# Temperature and most populated even level from rotational Raman lines of nitrogen

## Statement

Nitrogen process gas in an annealing chamber is modelled as a gas of rigid rotors in thermal equilibrium. Each molecule has two identical nuclei and a nondegenerate electronic $\Sigma$ state. Levels of even $J$ then share one nuclear-spin weight. With the rotational constant $B$ as a wavenumber,

$$E_J=hcBJ(J+1),\qquad y=\frac{hcB}{kT}.$$

Let $P_J$ be the fraction of the even-$J$ molecules that occupy level $J$:

$$P_J=\frac{(2J+1)e^{-yJ(J+1)}}{q},\qquad q=\sum_{J=0,2,4,\dots}(2J+1)e^{-yJ(J+1)}.$$

The Stokes lines $J\to J+2$ have shifts $\tilde\nu_J$ and intensities $S_J$. The intensities are corrected for the frequency factor of scattering and for detector response. Write $a_J=4J+6$, $x_J=J(J+1)$ and

$$z_J=\ln\frac{(2J+3)S_J}{(J+1)(J+2)}.$$

**Inversion.** Least squares with equal weights gives

$$B=\frac{\sum a_J\tilde\nu_J}{\sum a_J^2},\qquad y=-\frac{\sum(x_J-\bar x)z_J}{\sum(x_J-\bar x)^2},\qquad T=\frac{hcB}{ky}.$$

**Maximum.** The continuous envelope of $P_J$ peaks at $J_*=1/\sqrt{2y}-1/2$. An even level $J\ge2$ is the most populated even level if $\ell_J<y<\ell_{J-2}$, where

$$\ell_J=\frac{1}{4J+6}\ln\frac{2J+5}{2J+1}.$$

**Errors.** Let the shifts have standard uncertainty $\sigma_\nu$ and the intensities relative standard uncertainty $r$, all errors being independent. To first order,

$$\sigma_B=\frac{\sigma_\nu}{\sqrt{\sum a_J^2}},\quad \sigma_y=\frac{r}{\sqrt{\sum(x_J-\bar x)^2}},\quad \frac{\sigma_T}{T}=\sqrt{\left(\frac{\sigma_B}{B}\right)^2+\left(\frac{\sigma_y}{y}\right)^2},\quad \sigma_{J_*}=\frac{\sigma_y}{(2y)^{3/2}}.$$

## Problem and solution

The following rounded data are made for this exercise. Find $B$, $T$ and the most populated even level.

| $J$ | $\tilde\nu_J$ (cm$^{-1}$) | $S_J$ (arbitrary units) |
|---:|---:|---:|
| 2 | 27.8 | 571 |
| 4 | 43.9 | 814 |
| 6 | 59.7 | 972 |
| 8 | 75.5 | 1003 |
| 10 | 91.6 | 925 |
| 12 | 107.5 | 809 |
| 14 | 123.3 | 637 |

The stated uncertainties are $\sigma_\nu=$ 0.1 cm$^{-1}$ and $r=$ 0.01.

The inversion yields:

- $B=$ 1.9898 ± 0.0009 cm$^{-1}$
- $y=$ 0.006820 ± 0.000054
- $T=$ 419.7 ± 3.4 K
- $J_*=$ 8.06 ± 0.03

For $J=8$ the bounds are $\ell_8=$ 0.00556 and $\ell_6=$ 0.00894. The whole interval $y\pm2\sigma_y$ lies between them, so $J=8$ is the most populated even level throughout that interval. Summing $q$ through $J=80$ gives $P_8=$ 0.1416 ± 0.0006.

The curve for $J=8$ rises above that for $J=6$ at 320 K and falls below that for $J=10$ at 515 K, with the fitted temperature between the two crossings. Plotted are $P_6$, $P_8$ and $P_{10}$ against temperature, with $B$ held at its fitted value of 1.9898 cm$^{-1}$.

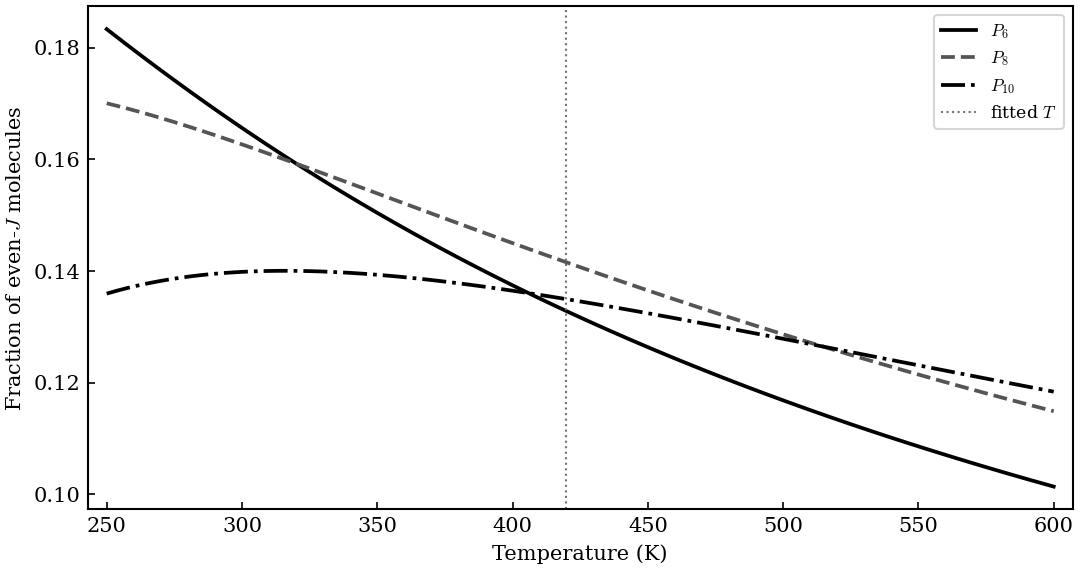

## Proof

**Shifts.** The energy difference is

$$E_{J+2}-E_J=hcB[(J+2)(J+3)-J(J+1)]=hcB(4J+6).$$

Hence $\tilde\nu_J=a_JB$. Setting the derivative of $\sum(\tilde\nu_J-a_JB)^2$ with respect to $B$ to zero gives the stated estimate.

**Line strengths.** The anisotropic polarizability of a linear molecule has components proportional to $C_{2q}=\sqrt{4\pi/5}\,Y_{2q}$. In an isotropic gas each component $q$ contributes the same total strength. Summing the squared matrix elements over $q$ and the final $m'$, and averaging over the initial $m$, gives by the addition theorem

$$b_J=\frac{2J+5}{2}\int_{-1}^{1}P_J(t)P_2(t)P_{J+2}(t)\,dt,$$

where the functions of $t$ are Legendre polynomials. This is the coefficient of $P_{J+2}(t)$ in $P_2(t)P_J(t)$. Two uses of $(2J+1)tP_J=(J+1)P_{J+1}+JP_{J-1}$, with $P_2=(3t^2-1)/2$, yield

$$b_J=\frac{3(J+1)(J+2)}{2(2J+1)(2J+3)}.$$

Since $S_J\propto b_JP_J$, the factor $2J+1$ cancels and $z_J=\text{constant}-yx_J$. The regression slope is therefore $-y$. Against $E_J$ the slope is $-1/(kT)$.

**Maximum.** Setting the derivative of $\ln(2J+1)-yJ(J+1)$ to zero gives $(2J+1)^2=2/y$, hence $J_*$. The second derivative is negative, so this is a maximum. For neighbouring even levels,

$$\ln\frac{P_{J+2}}{P_J}=\ln\left(1+\frac{4}{2J+1}\right)-y(4J+6).$$

The right side decreases with $J$. Populations thus rise up to level $J$ and fall beyond it when the expression is positive at $J-2$ and negative at $J$. These two conditions are $\ell_J<y<\ell_{J-2}$.

**Errors.** The estimate of $B$ is linear in the shifts, so its variance is $\sigma_\nu^2\sum a_J^2/(\sum a_J^2)^2$. To first order $\delta z_J=\delta S_J/S_J$, which has variance $r^2$. The linear formula for $y$ then gives $\sigma_y^2=r^2/\sum(x_J-\bar x)^2$. From $T\propto B/y$ follows

$$\frac{\delta T}{T}=\frac{\delta B}{B}-\frac{\delta y}{y},$$

and independence adds the squares. Differentiating $J_*$ gives $dJ_*/dy=-(2y)^{-3/2}$.

For the population, $d\ln q/dy=-X$ with $X=\sum J(J+1)P_J$ over even $J$. Therefore

$$\sigma_{P_J}=P_J\,|X-J(J+1)|\,\sigma_y,$$

which supplies the uncertainty of $P_8$.